# Visibility and distinguishability in a two-path interferometer

**Premises and conventions.** A particle crosses an interferometer with two orthonormal path states $|1\rangle$ and $|2\rangle$. The first beam splitter is balanced and prepares $(|1\rangle+|2\rangle)/\sqrt2$. A which-way detector, which may be an internal degree of freedom of the particle, has a finite-dimensional Hilbert space. It starts in the state $\rho$, uncorrelated with the path.

The interaction leaves the path unchanged and applies the unitary operator $U_k$ to the detector on path $k$. A phase shifter multiplies path 1 by $e^{i\varphi}$. Together they act as

$$G=e^{i\varphi}|1\rangle\langle1|\otimes U_1+|2\rangle\langle2|\otimes U_2 .$$

The second beam splitter sends the states $|\pm\rangle=(|1\rangle\pm|2\rangle)/\sqrt2$ to the output ports $+$ and $-$. We write

$$\rho_k=U_k\rho U_k^\dagger,\qquad \Delta=\rho_1-\rho_2,\qquad D=\tfrac12\operatorname{Tr}|\Delta| ,$$

where $\operatorname{Tr}|\Delta|$ is the sum of the absolute eigenvalues of $\Delta$. The number $D$ is called the distinguishability of the paths.

## Problem 1. The fringe visibility

Find the probabilities $P_\pm(\varphi)$ of the two ports when the detector is not read. Find the visibility $V=(P_{\max}-P_{\min})/(P_{\max}+P_{\min})$, with the extremes taken over $\varphi$.

**Solution.** Projecting the path on $|\pm\rangle$ after the action of $G$ leaves the detector with the unnormalised state $K_\pm\rho K_\pm^\dagger$, where

$$K_\pm=\tfrac12\left(e^{i\varphi}U_1\pm U_2\right). \tag{1}$$

Each beam splitter contributes a factor $1/\sqrt2$. The probability of the port is the trace of this state:

$$P_\pm=\tfrac14\left[\operatorname{Tr}\rho_1+\operatorname{Tr}\rho_2\pm e^{i\varphi}C\pm e^{-i\varphi}C^*\right],\qquad C=\operatorname{Tr}(U_1\rho U_2^\dagger).$$

Both $\rho_k$ have unit trace, so

$$P_\pm=\tfrac12\left[1\pm|C|\cos(\varphi+\arg C)\right].$$

The extremes are $(1\pm|C|)/2$, and therefore

$$V=\left|\operatorname{Tr}(U_1\rho U_2^\dagger)\right|. \tag{2}$$

## Problem 2. The best guess of the path

The second beam splitter is removed and the path is registered. An observer who measures the detector, without seeing that record, has to guess the path. Find the largest probability of success.

**Solution.** Each path occurs with probability $1/2$, and on path $k$ the detector is in the state $\rho_k$. A measurement followed by a decision rule is described by an operator $E$ with $0\le E\le1$ for the answer "path 1", and by $1-E$ for the answer "path 2". The success probability is

$$L=\tfrac12\operatorname{Tr}(E\rho_1)+\tfrac12\operatorname{Tr}[(1-E)\rho_2]=\tfrac12+\tfrac12\operatorname{Tr}(E\Delta). \tag{3}$$

Let $\Delta$ have eigenvalues $\lambda_m$ and orthonormal eigenvectors $|m\rangle$. Since $0\le\langle m|E|m\rangle\le1$,

$$\operatorname{Tr}(E\Delta)=\sum_m\lambda_m\langle m|E|m\rangle\le\sum_{\lambda_m>0}\lambda_m .$$

The projector on the eigenvectors with positive eigenvalues attains this bound. Because $\operatorname{Tr}\Delta=0$, the positive eigenvalues add up to half of $\sum_m|\lambda_m|$, which is $D$. Hence

$$D=\max_E\operatorname{Tr}(E\Delta),\qquad L_{\max}=\frac{1+D}{2}. \tag{4}$$

For $D=0$ no measurement improves on a blind guess. For $D=1$ the best measurement identifies the path with certainty.

## Problem 3. A pure detector state

Show that $D^2+V^2=1$ if $\rho=|d\rangle\langle d|$.

**Solution.** Put $|d_k\rangle=U_k|d\rangle$. Equation (2) gives $V=|\langle d_2|d_1\rangle|$, and

$$\Delta=|d_1\rangle\langle d_1|-|d_2\rangle\langle d_2| .$$

This operator has rank at most two and zero trace. Its eigenvalues are therefore a pair $\pm\lambda$ with $\lambda\ge0$, any others being zero, so $D=\lambda$. Computing $\operatorname{Tr}\Delta^2$ from the eigenvalues and from the vectors gives

$$2\lambda^2=\operatorname{Tr}\Delta^2=2-2|\langle d_1|d_2\rangle|^2=2-2V^2 .$$

Thus

$$D^2+V^2=1\qquad\text{for pure }\rho. \tag{5}$$

## Problem 4. An arbitrary detector state

Prove Englert's duality relation $D^2+V^2\le1$, and express it as a limit on guessing the path.

**Solution.** Use the spectral decomposition $\rho=\sum_jw_j|j\rangle\langle j|$, with $w_j\ge0$ and $\sum_jw_j=1$. Let $C_j$, $\Delta_j$, $V_j$ and $D_j$ belong to the pure state $|j\rangle$. Both $C$ and $\Delta$ are linear in $\rho$, so $C=\sum_jw_jC_j$ and $\Delta=\sum_jw_j\Delta_j$.

The triangle inequality gives

$$V=\Big|\sum_jw_jC_j\Big|\le\sum_jw_jV_j .$$

Let $E_0$ be the best measurement for the mixture. Equation (4), applied to each pure state, gives $\operatorname{Tr}(E_0\Delta_j)\le D_j$, so

$$D=\sum_jw_j\operatorname{Tr}(E_0\Delta_j)\le\sum_jw_jD_j .$$

All these quantities are non-negative, and the two inequalities may be squared and added:

$$D^2+V^2\le\sum_{j,l}w_jw_l\,(D_jD_l+V_jV_l).$$

By (5) each pair $(D_j,V_j)$ is a unit vector in a plane. The Cauchy–Schwarz inequality then bounds each bracket by 1, and the weights $w_jw_l$ sum to 1. Therefore

$$\boxed{D^2+V^2\le1} \tag{6}$$

with equality for a pure detector state. With (4), every measurement on the detector obeys

$$L\le\tfrac12\left(1+\sqrt{1-V^2}\right). \tag{7}$$

These results hold under the stated premises: balanced beam splitters, an initially uncorrelated detector, and a unitary interaction that preserves the path.

## Problem 5. A two-level marker

Let $\rho=\tfrac12(1+\mathbf s\cdot\boldsymbol\sigma)$, where $\boldsymbol\sigma$ is the vector of Pauli matrices and the Bloch vector has length $s\le1$. Write the unitary operator $W=U_2^\dagger U_1$ in the general form

$$W=e^{i\chi}\left(\cos\theta-i\sin\theta\;\mathbf n\cdot\boldsymbol\sigma\right),\qquad|\mathbf n|=1 .$$

Find $V$ and $D$, and decide when (6) is an equality.

**Solution.** Let $s_\parallel=\mathbf n\cdot\mathbf s$, and let $s_\perp$ be the length of the part of $\mathbf s$ perpendicular to $\mathbf n$. The cyclic property of the trace and $\operatorname{Tr}(\rho\boldsymbol\sigma)=\mathbf s$ give

$$C=\operatorname{Tr}(W\rho)=e^{i\chi}\left(\cos\theta-is_\parallel\sin\theta\right).$$

The operator $\Delta$ has the same eigenvalues as

$$U_2^\dagger\Delta U_2=W\rho W^\dagger-\rho=\tfrac12(\mathbf s'-\mathbf s)\cdot\boldsymbol\sigma ,$$

where $\mathbf s'$ is $\mathbf s$ rotated about $\mathbf n$ by the angle $2\theta$. These eigenvalues are $\pm|\mathbf s'-\mathbf s|/2$, so $D=|\mathbf s'-\mathbf s|/2$. The tip of the vector moves on a circle of radius $s_\perp$, and the chord has length $2s_\perp|\sin\theta|$. Hence

$$V^2=\cos^2\theta+s_\parallel^2\sin^2\theta,\qquad D=s_\perp|\sin\theta| . \tag{8}$$

With $s_\parallel^2+s_\perp^2=s^2$ the squares add up to

$$D^2+V^2=1-(1-s^2)\sin^2\theta .$$

Equality in (6) holds if and only if $s=1$ or $\sin\theta=0$. In the first case the marker is pure. In the second, $U_1$ and $U_2$ differ by a phase factor and the marker records nothing.

## Problem 6. Hyperfine marking in a rubidium interferometer

Model a Rb atom by its two paths and by two hyperfine states $|a\rangle$ and $|b\rangle$, with $\sigma_z=|a\rangle\langle a|-|b\rangle\langle b|$. Work in the frame rotating at the hyperfine transition frequency. The model assumes the following sequence.

1. The atom starts in $|a\rangle$ with probability $q\ge1/2$ and otherwise in $|b\rangle$, with no coherence between them.
2. A resonant microwave pulse with Hamiltonian $\hbar\Omega\sigma_y/2$ acts for a time $t$. Its area is $\beta=\Omega t$, with $0\le\beta\le\pi/2$.
3. The first beam splitter divides the atomic wave. On path 1 a light field reverses the sign of $|b\rangle$, and on path 2 the internal state is unchanged. Thus $U_1=\sigma_z$ and $U_2=1$.
4. A second microwave pulse, of area $\gamma$, acts equally on both paths. The hyperfine state is then measured.

(a) Find $V$ and $D$. (b) Find the value of $\gamma$ that gives the best path guess. (c) For $\gamma=0$, find the fringes of the atoms sorted by hyperfine state.

**Solution.** (a) The initial Bloch vector is $(0,0,s)$ with $s=2q-1$. The first pulse applies $\exp(-i\beta\sigma_y/2)$, a rotation by $\beta$ about the $y$ axis. The marker therefore enters the interferometer with

$$\mathbf s=s\,(\sin\beta,\,0,\,\cos\beta).$$

The operator $W=\sigma_z$ corresponds to $\chi=\theta=\pi/2$ with $\mathbf n$ along $z$. Equation (8) gives

$$V=s\cos\beta,\qquad D=s\sin\beta,\qquad D^2+V^2=s^2 . \tag{9}$$

The second pulse multiplies $U_1$ and $U_2$ from the left by the same unitary operator. It leaves $W$, and hence $V$ and $D$, unchanged.

(b) Before the second pulse the Bloch vectors are $s(-\sin\beta,0,\cos\beta)$ on path 1 and $s(\sin\beta,0,\cos\beta)$ on path 2. After rotation by $\gamma$ about $y$, their $z$ components are $s\cos(\gamma-\beta)$ and $s\cos(\gamma+\beta)$. The probability of finding $|a\rangle$ is $(1+s_z)/2$. Guess path 1 on finding $|a\rangle$ and path 2 on finding $|b\rangle$. Then (3) gives

$$L=\tfrac12+\tfrac s4\left[\cos(\gamma-\beta)-\cos(\gamma+\beta)\right]=\tfrac12\left(1+s\sin\beta\sin\gamma\right).$$

At $\gamma=\pi/2$ this equals $(1+D)/2$. By (4), no measurement on the marker does better than a $\pi/2$ pulse followed by detection of the hyperfine state.

(c) The populations of the marker are $w_{a}=(1+s\cos\beta)/2$ and $w_b=(1-s\cos\beta)/2$. The operators (1) are diagonal in the hyperfine basis, so the joint probabilities of port and hyperfine state are

$$P_{\pm,a}=\tfrac12w_a(1\pm\cos\varphi),\qquad P_{\pm,b}=\tfrac12w_b(1\mp\cos\varphi).$$

Each populated subensemble shows fringes of visibility 1, while this readout gives $L=1/2$ and so reveals nothing about the path. The two patterns are in antiphase. Their sum has the visibility $w_a-w_b=s\cos\beta$, which is the $V$ of the unsorted atoms that enters (6).

## Problem 7. Numbers for the rubidium model

Assume a Rabi frequency $\Omega/2\pi$ of 5 kHz and an initial population $q$ of 0.95.

(a) Tabulate $V$, $D$ and $L_{\max}$ for first pulses lasting 10, 25, 40 and 50 μs. (b) The visibility must be at least $V_0$ = 0.6. Find the pulse duration that allows the best path guess, and compare the result with the limit (7).

**Solution.** (a) The Bloch vector has length $s=2q-1$ = 0.90. Equations (4) and (9) give the following values for the model.

| $t$ (μs) | $\beta/\pi$ | $V$ | $D$ | $L_{\max}$ |
|---|---|---|---|---|
| 10 | 0.10 | 0.856 | 0.278 | 0.639 |
| 25 | 0.25 | 0.636 | 0.636 | 0.818 |
| 40 | 0.40 | 0.278 | 0.856 | 0.928 |
| 50 | 0.50 | 0 | 0.900 | 0.950 |

In every row $D^2+V^2=s^2$ = 0.810, which is less than 1. In the last row the fringes vanish, yet the best guess succeeds with probability $(1+s)/2=q<1$. With a mixed marker, the absence of fringes does not imply that the path can be identified with certainty.

(b) For $0\le\beta\le\pi/2$, $D$ rises and $V$ falls with $\beta$. The best choice is therefore the longest pulse that the condition permits, with $s\cos\beta=V_0$:

$$t=\frac1\Omega\arccos\frac{V_0}{s},\qquad D=\sqrt{s^2-V_0^2}.$$

This gives $t$ = 26.8 μs and $D$ = 0.671. After a $\pi/2$ readout pulse, the hyperfine state indicates the correct path with probability $L_{\max}$ = 0.835.

At the same visibility the duality limit (7) is 0.900. The model falls short of it because its marker is mixed. For an atom prepared in the single hyperfine state $|a\rangle$, one has $s=1$, and (9) gives $D^2+V^2=1$ for every pulse area.

The plot below shows $V$, $D$ and $L_{\max}$ against the pulse area for the mixed marker with $s$ = 0.90, together with the limit (7) at the same visibility. As $\beta$ grows, $V$ falls and $D$ rises, while $L_{\max}$ stays below the limit throughout. The vertical line marks the pulse of part (b), $\beta/\pi$ = 0.268, at which the visibility has dropped to $V_0$ = 0.6.

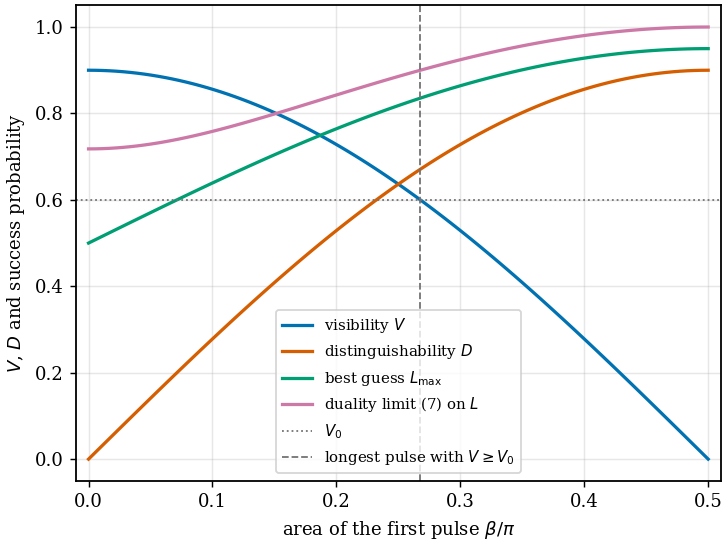

